SEGREGATION PROBABILITY IN THE DILUTE TWO-STATE EXCHANGE MODEL

[1] “The fraction of Ge carried into each new surface layer is R = [P₁/(P₁ + P₂)]·[1 − exp(−(P₁ + P₂)τ)].”

A fraction needs a denominator. Let the surface layer of a growing crystal hold some Ge, and let a complete layer of pure Si be laid on it at time t = 0. The covered layer is now the subsurface layer, and the Si layer is the new surface layer. The next layer lands at t = τ. Then

R = (Ge in the surface layer at t = τ) / (Ge in the covered layer at t = 0).

Ge buried more deeply enters neither the numerator nor the denominator.

[2] “One layer grows in each monolayer time τ.”

The premises are a flat surface, layers that arrive whole, and the same number of sites in every layer, each filled by Si or Ge. If d is the distance between neighbouring atomic planes and G is the growth rate as thickness per time, then

τ = d/G.

On the (001) face of a diamond-cubic crystal, a cube edge a spans four plane spacings, so d = a/4. Putting a in place of d would make τ four times too long.

[3] “Ge exchanges between two states.”

The two states are “in the subsurface layer” and “in the surface layer”. P₁ is the probability per unit time that a Ge atom in the subsurface layer changes places with a Si atom in the surface layer. P₂ is the probability per unit time of the reverse exchange. Three premises close the model:

(a) Ge below the subsurface layer does not move.
(b) No Ge leaves the crystal, and none arrives during the interval.
(c) P₁ and P₂ are constant during τ, which takes the temperature and the adsorbate coverage as constant.

[4] “In the dilute limit the rate equation is linear.”

Let n_s and n_b be the fractions of surface and subsurface sites that hold Ge. Take the Ge in each layer to be randomly arranged at all times, and let the exchange partner be a random site of the other layer. An upward exchange needs Ge below and Si above, so its rate per site is P₁n_b(1 − n_s). A downward exchange needs the opposite pair. Hence

dn_s/dt = P₁n_b(1 − n_s) − P₂n_s(1 − n_b).

An exchange moves Ge without creating or destroying it, so n_s + n_b = N is constant. Here N is the Ge fraction of the covered layer at t = 0. Write u = n_s/N for the share of this Ge that is in the surface layer. Then n_b = N(1 − u), and division by N gives

du/dt = P₁(1 − u)(1 − Nu) − P₂u[1 − N(1 − u)]
      = P₁ − (P₁ + P₂)u − N(P₁ − P₂)u(1 − u).

The last term carries a factor N. In the limit N → 0 it vanishes, and

du/dt = P₁ − (P₁ + P₂)u.

[5] “Integration gives R.”

Put k = P₁ + P₂ and multiply the linear equation by exp(kt):

d[u·exp(kt)]/dt = P₁·exp(kt).

The new surface layer arrives as pure Si, so u(0) = 0. Integration from 0 to τ gives

u(τ)·exp(kτ) = (P₁/k)·[exp(kτ) − 1].

Division by exp(kτ) yields

R = u(τ) = [P₁/(P₁ + P₂)]·[1 − exp(−(P₁ + P₂)τ)].

The sum of the rates stands in the exponent because a departure of u from its stationary value P₁/k is reduced by both processes: a surplus above raises the downward flow and lowers the upward flow.

[6] “Dilute” can be given a number.

Let v be the solution of the equation with the N term and u the solution without it, both starting from zero. At v = 0 the slope is P₁ > 0, and at v = 1 it is −P₂ < 0, so v stays between 0 and 1. The difference w = v − u obeys

dw/dt = −kw − N(P₁ − P₂)v(1 − v), with w(0) = 0.

Take P₁ > P₂. Since v(1 − v) ≤ 1/4, integration with the same factor exp(kt) gives

0 ≤ −w(τ) ≤ [N(P₁ − P₂)/(4k)]·[1 − exp(−kτ)].

Dividing by R leaves N(P₁ − P₂)/(4P₁), which is smaller than N/4. For P₁ > P₂ the linear formula therefore overestimates the transferred share, by less than the fraction N/4 of R.

[7] Why R is not 1 − exp(−P₁τ).

The expression 1 − exp(−P₁τ) is the probability that a Ge atom has made at least one upward exchange by time τ. R is the probability that it is in the surface layer at time τ. An atom that has gone up and come back belongs to the first count and not to the second.

The two counts can be joined. The first upward exchange falls between t and t + dt with probability P₁exp(−P₁t)dt. From then on the atom starts in the surface layer. The linear equation with initial value 1 gives the probability of finding it there after a further time τ − t:

S(τ − t) = 1 − (P₂/k)·[1 − exp(−k(τ − t))].

Therefore

R = ∫₀^τ P₁exp(−P₁t)·S(τ − t) dt.

For P₂ > 0 the factor S is below 1 at every t < τ, so R < 1 − exp(−P₁τ).

[8] “Kinetic and equilibrium limits.”

For kτ → 0, expansion of the exponential gives

R = P₁τ − P₁(P₁ + P₂)τ²/2 + …

The leading term does not contain P₂, since a downward exchange must follow an upward one. For kτ → ∞,

R → P₁/(P₁ + P₂).

Both limits bound R from above, because 1 − exp(−kτ) is smaller than kτ and smaller than 1. Between them,

dR/dτ = P₁·exp(−kτ) > 0.

With τ = d/G and fixed P₁ and P₂, faster growth lowers R.

[9] “The rates follow from a barrier and a segregation energy.”

Let the upward exchange have the barrier E₁ and the attempt rate ν. Let a Ge atom have an energy lower by Eₛ > 0 in the surface layer than in the subsurface layer. The reverse exchange crosses the same saddle point from the lower side, so its barrier is E₁ + Eₛ. With the same attempt rate in both directions,

P₁ = ν·exp(−E₁/k_BT),
P₂ = ν·exp(−(E₁ + Eₛ)/k_BT),
P₁/P₂ = exp(Eₛ/k_BT).

The equilibrium limit becomes 1/[1 + exp(−Eₛ/k_BT)], which falls as T rises. The kinetic limit P₁τ rises with T at fixed τ and E₁ > 0. Temperature thus acts on the two limits in opposite directions.

[10] “Each new surface layer” means that R is applied again.

When the next pure Si layer lands, the Ge in the old surface layer becomes subsurface Ge, and the new surface layer again starts without Ge. The initial condition of [5] is restored, and with unchanged P₁, P₂ and τ the same R follows.

Number the originally covered layer j = 0 and the Si layers above it j = 1, 2, 3 and so on. Of the original Ge, the share Rʲ reaches layer j, and the share 1 − R of that stays there when the following layer has had its time τ. The share left in layer j is

f_j = (1 − R)Rʲ.

After m Si layers the buried shares j = 0 to m − 1 add up to 1 − Rᵐ, and Rᵐ is at the surface, so all the Ge is accounted for. The buried concentration falls by the factor R over each distance d. Setting R = exp(−d/λ) gives the decay length

λ = d/ln(1/R).

For an unlimited Si cap, the mean number of layers travelled is the sum over j ≥ 1 of the share that travels at least j layers:

⟨j⟩ = R + R² + R³ + … = R/(1 − R).

[11] If the arriving layer itself contains Ge, R multiplies one part of the total.

Let the arriving layer bring a Ge fraction x, let the covered layer hold θ, and let both be dilute. The linear equation treats each atom independently. Atoms from below reach the surface layer with probability R. Atoms that arrive on top are in the layer below at time τ with probability

D = [P₂/(P₁ + P₂)]·[1 − exp(−(P₁ + P₂)τ)].

The surface fraction at the end of the interval is therefore

θ′ = Rθ + (1 − D)x.

This differs from R(θ + x) unless 1 − D = R. Since R + D = 1 − exp(−kτ), that equality requires kτ → ∞. At finite τ, an atom that arrives on top has a better chance of being on top at the end than one that starts below.

For constant x, repeated use of the relation from θ = 0 gives a geometric series with the sum

θ_∞ = x(1 − D)/(1 − R).

When the Ge supply is switched off, x = 0 and the rule θ′ = Rθ of [10] returns.

[12] Numerical illustration: a Si cap grown from dichlorosilane.

The cap grows at 700 °C and 50 nm/min, with the Ge supply off. In this model the gas enters through the growth rate and the exchange parameters. The following values are assumed and define a model system:

plane spacing d = 0.14 nm
attempt rate ν = 10¹³ s⁻¹
upward barrier E₁ = 2.4 eV
segregation energy Eₛ = 0.25 eV
Ge fraction of the covered layer N = 0.01

The monolayer time is τ = d/G = 0.168 s. The thermal energy is k_BT = 0.0839 eV, and the rates are

P₁ = 3.72 s⁻¹,
P₂ = 0.189 s⁻¹.

Their sum gives (P₁ + P₂)τ = 0.657. The two factors of the result are P₁/(P₁ + P₂) = 0.952 and 1 − exp(−(P₁ + P₂)τ) = 0.482, so

R = 0.458.

The one-way expression of [7] would give 0.465, which is larger. By [6], the finite Ge fraction lowers the transferred share by less than the fraction 0.00250 of R.

R is compared with its kinetic limit P₁τ and its equilibrium limit P₁/(P₁ + P₂) in the plot against growth temperature, with the growth rate held at 50 nm/min and the model parameters at the values above. R follows the kinetic limit at the cool end and the equilibrium limit at the hot end. Where the two limits cross, R bends from one to the other and lies clearly below both.

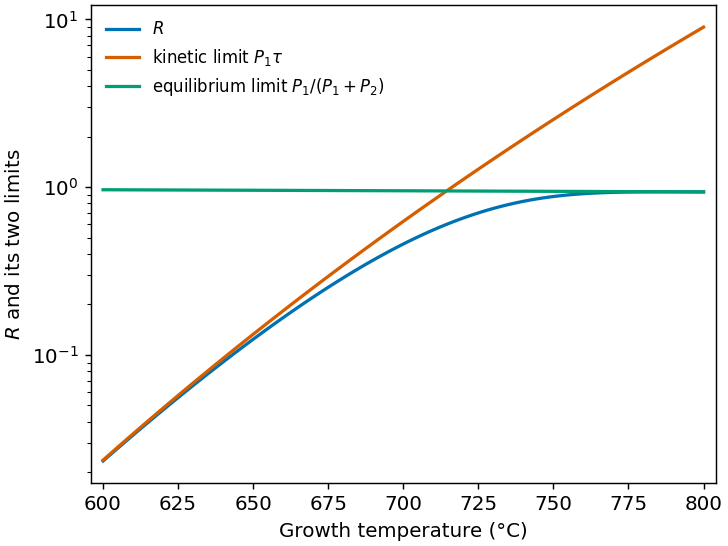

The covered layer keeps the share 0.542 of its Ge, the first Si layer keeps 0.248, and the second keeps 0.114. The decay length is λ = 0.179 nm. Under an unlimited cap, the mean upward displacement of the Ge is d·R/(1 − R) = 0.118 nm.